\section*{Lower bound on the dopant percolation threshold}

\textbf{Premises.} An infinite crystal has equivalent lattice sites of density $N$. Each site holds a dopant independently with probability $p=C/N$, where $C$ is the dopant concentration. Two dopants are linked when their separation is at most $r$, the range of their vacancy-mediated interaction. Each site has $z\ge 2$ other sites within $r$. A cluster is a set of dopants joined by links. The percolation concentration $C_{\mathrm{perc}}$ is the value below which no infinite cluster exists, with probability one. The claim is
\begin{equation}
C_{\mathrm{perc}}\;\ge\; C_b=\frac{N}{z-1}.
\end{equation}
If enhanced diffusion requires an infinite cluster, its onset lies at or above $C_b$.

\subsection*{Dimensional analysis}

The inputs $C$, $N$ and $r$ form two dimensionless groups, $p=C/N$ and $Nr^3$. For a given lattice, $z$ is a function of $Nr^3$, so
\begin{equation}
C_{\mathrm{perc}}=N\,p_c(Nr^3),\qquad C_b=\frac{N}{z(Nr^3)-1}.
\end{equation}
If all lengths are stretched by a factor $s$, then $z$ stays fixed and both concentrations scale as $s^{-3}$.

\subsection*{Derivation}

Start at a dopant and follow links without revisiting a site. The first step has $z$ choices. Each later step has at most $z-1$, because the previous site is excluded. There are thus at most $z(z-1)^{n-1}$ paths of $n$ steps, and each is fully occupied with probability $p^n$. With $q=(z-1)p=C/C_b$,
\begin{equation}
P(\text{an occupied $n$-step path exists})\;\le\; z(z-1)^{n-1}p^n=\frac{z}{z-1}\,q^n .
\end{equation}
An infinite cluster contains such a path for every $n$, since each site has finitely many links. For $q<1$ the right side tends to zero, so a given dopant belongs to an infinite cluster with probability zero. The sites are countable, so the probability that any infinite cluster exists is also zero. This proves the claim.

Summing over $n$ bounds the mean number $S$ of dopants in the cluster of a given dopant:
\begin{equation}
S\le S_b=1+\sum_{n\ge1}z(z-1)^{n-1}p^n=\frac{1+p}{1-(z-1)p},\qquad q<1.
\end{equation}
Reaching a distance $L$ takes at least $L/r$ steps, so
\begin{equation}
P(\text{cluster reaches }L)\le\frac{z}{z-1}\,e^{-L/\ell},\qquad \ell=\frac{r}{\ln(1/q)} .
\end{equation}

\subsection*{Concentration: dilute and near the bound}

\textbf{Dilute, $p\to0$.} Let $\bar t$ be the mean number of sites linked to both ends of a link. Each of the $z$ linked sites contributes $p$ to $S$. An unlinked site with $m$ common neighbors contributes $mp^2+O(p^3)$. These $m$ add up to the $z(z-1)$ two-step paths minus the $z\bar t$ whose ends are linked. Hence
\begin{equation}
S=1+zp+z(z-1-\bar t)p^2+O(p^3),\qquad S_b=1+zp+z(z-1)p^2+O(p^3).
\end{equation}
The bound has the correct linear term, and triangles of links lower the quadratic one.

\textbf{Near the bound, $\varepsilon=1-q\to0^+$.} Substituting $p=(1-\varepsilon)/(z-1)$ gives
\begin{equation}
S_b=\frac{z}{(z-1)\,\varepsilon}-\frac{1}{z-1},\qquad \frac{\ell}{r}=\frac1\varepsilon-\frac12+O(\varepsilon).
\end{equation}
These divergences belong to the bounds; they do not show that $S$ diverges at $C_b$.

\textbf{Crossover.} Define it by $S_b=2$, where the bound allows one further dopant per cluster on average. Solving gives
\begin{equation}
C_\times=\frac{N}{2z-1}.
\end{equation}

\subsection*{Coordination: few and many linked sites}

For large $z$,
\begin{equation}
\frac{C_b}{N}=\frac1z+\frac1{z^2}+O(z^{-3}).
\end{equation}
Relative to $N/z$ the full correction is $1/(z-1)$. It equals one at $z=2$, which marks the crossover to the small-$z$ end. There $C_b=N$. For a connected chain this value is attained: at any $p<1$ empty sites cut the chain on both sides.

\subsection*{Range: lattice steps and continuum}

For $r$ below the nearest-neighbor distance there are no links and no infinite cluster at any $C$. As $r$ grows, $C_b$ falls in steps, one per neighbor shell.

For large $r$, assign to each site the region closer to it than to any other site. Its volume is $1/N$, and it lies within a distance $d\propto N^{-1/3}$ of the site. Counting these cells gives
\begin{equation}
\frac{4\pi}{3}N(r-d)^3\le z+1\le\frac{4\pi}{3}N(r+d)^3,
\end{equation}
and therefore
\begin{equation}
C_b=\frac{3}{4\pi r^3}\left[1+O(d/r)\right].
\end{equation}
The site density drops out of the leading term. Replacing $z+1$ by $z-1$ changes the result by a relative amount of order $(Nr^3)^{-1}$, which is of higher order than $d/r$. The crossover lies at $r\sim d$, that is, at $Nr^3$ of order one.

\subsection*{Numbers: phosphorus in germanium, third-neighbor links}

The model is a diamond lattice with an assumed cubic parameter $a=$ 0.57 nm, so $N=8/a^3=$ 4.32 × 10²² cm$^{-3}$. The first three shells hold 4, 12 and 12 sites, hence $z=28$. The third shell lies at $r=\sqrt{11}\,a/4=$ 0.473 nm.

\begin{center}
\begin{tabular}{lll}
Links up to shell & $z$ & $C_b$ (cm$^{-3}$)\\ \hline
1 & 4 & 1.44 × 10²²\\
2 & 16 & 2.88 × 10²¹\\
3 & 28 & 1.60 × 10²¹
\end{tabular}
\end{center}

At this $r$ the continuum form $3/(4\pi r^3)$ is 1.41 times the lattice value of $C_b$. The crossover is at $C_\times=$ 7.85 × 10²⁰ cm$^{-3}$. Two chosen concentrations, one on each side of it, give:

\begin{center}
\begin{tabular}{llll}
$C$ (cm$^{-3}$) & $q$ & $S_b$ & $\ell$ (nm)\\ \hline
10²⁰ & 0.0625 & 1.07 & 0.170\\
10²¹ & 0.625 & 2.73 & 1.01
\end{tabular}
\end{center}

Both lie below $C_b$, so the model has no infinite cluster at either. Since $C_b\propto a^{-3}$, a small relative change $\delta a/a$ shifts $C_b$ by $-3\,\delta a/a$.

The continuum form crosses each of the three steps of the lattice bound $C_b$ when both are plotted against the link range $r$, here with $a$ fixed at 0.57 nm. It lies below $C_b$ just before a new shell is linked and above it just after.

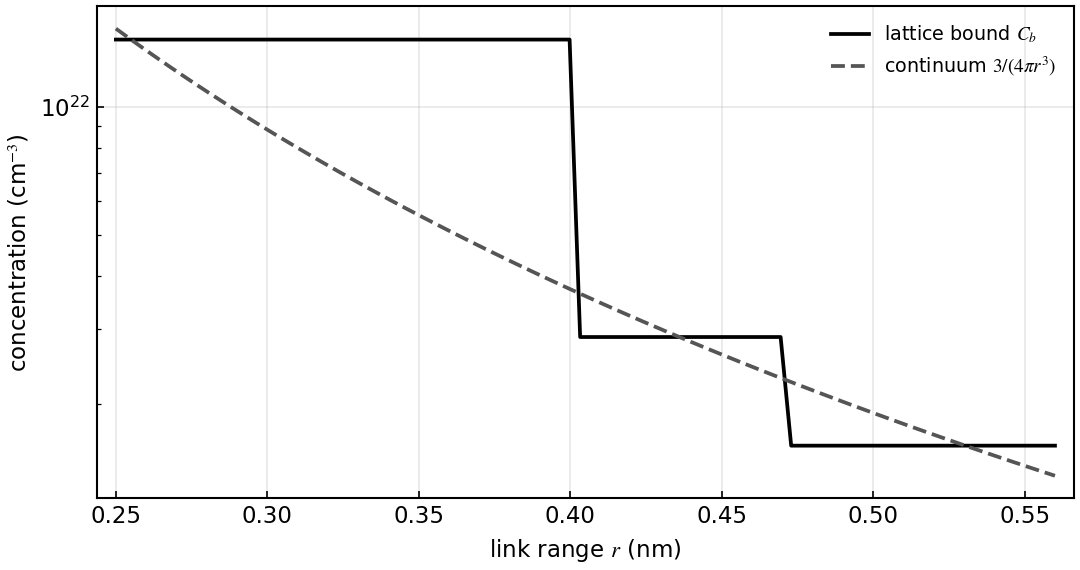

\subsection*{Correction from triangles}

A shortest path inside a cluster never steps to a site linked to the site before last. If every link has at least $t$ common neighbors, each later step has at most $z-1-t$ choices. For $z-1-t>0$ the same proof gives
\begin{equation}
C_{\mathrm{perc}}\ge C_t=\frac{N}{z-1-t}.
\end{equation}

To find $t$, use coordinates in units of $a/4$, with the origin on one sublattice and $(1,1,1)$ on the other.
\begin{itemize}
\item \emph{Third-shell link} to $(3,1,-1)$. The common neighbors on the far sublattice are $(1,1,1)$, $(1,-1,-1)$, $(3,-1,1)$, $(1,3,-1)$ and $(1,1,-3)$. Inversion through the link's midpoint gives as many on the other sublattice, in total 10.
\item \emph{First-shell link} to $(1,1,1)$. The far sublattice supplies the 3 other first-shell sites and the 6 permutations of $(3,1,-1)$. Inversion doubles this to 18.
\item \emph{Second-shell link.} There are 4 common neighbors on its own sublattice. On the other, the $4\cdot9+12\cdot5$ ordered pairs counted above are shared equally among 12 link vectors, which adds 8. The total is 12.
\end{itemize}

The smallest count is $t=$ 10, which raises the lower bound to $C_t=$ 2.54 × 10²¹ cm$^{-3}$. The mean over all links is $\bar t=$ 12. The quadratic coefficient of $S$ is therefore 420, against 756 in $S_b$.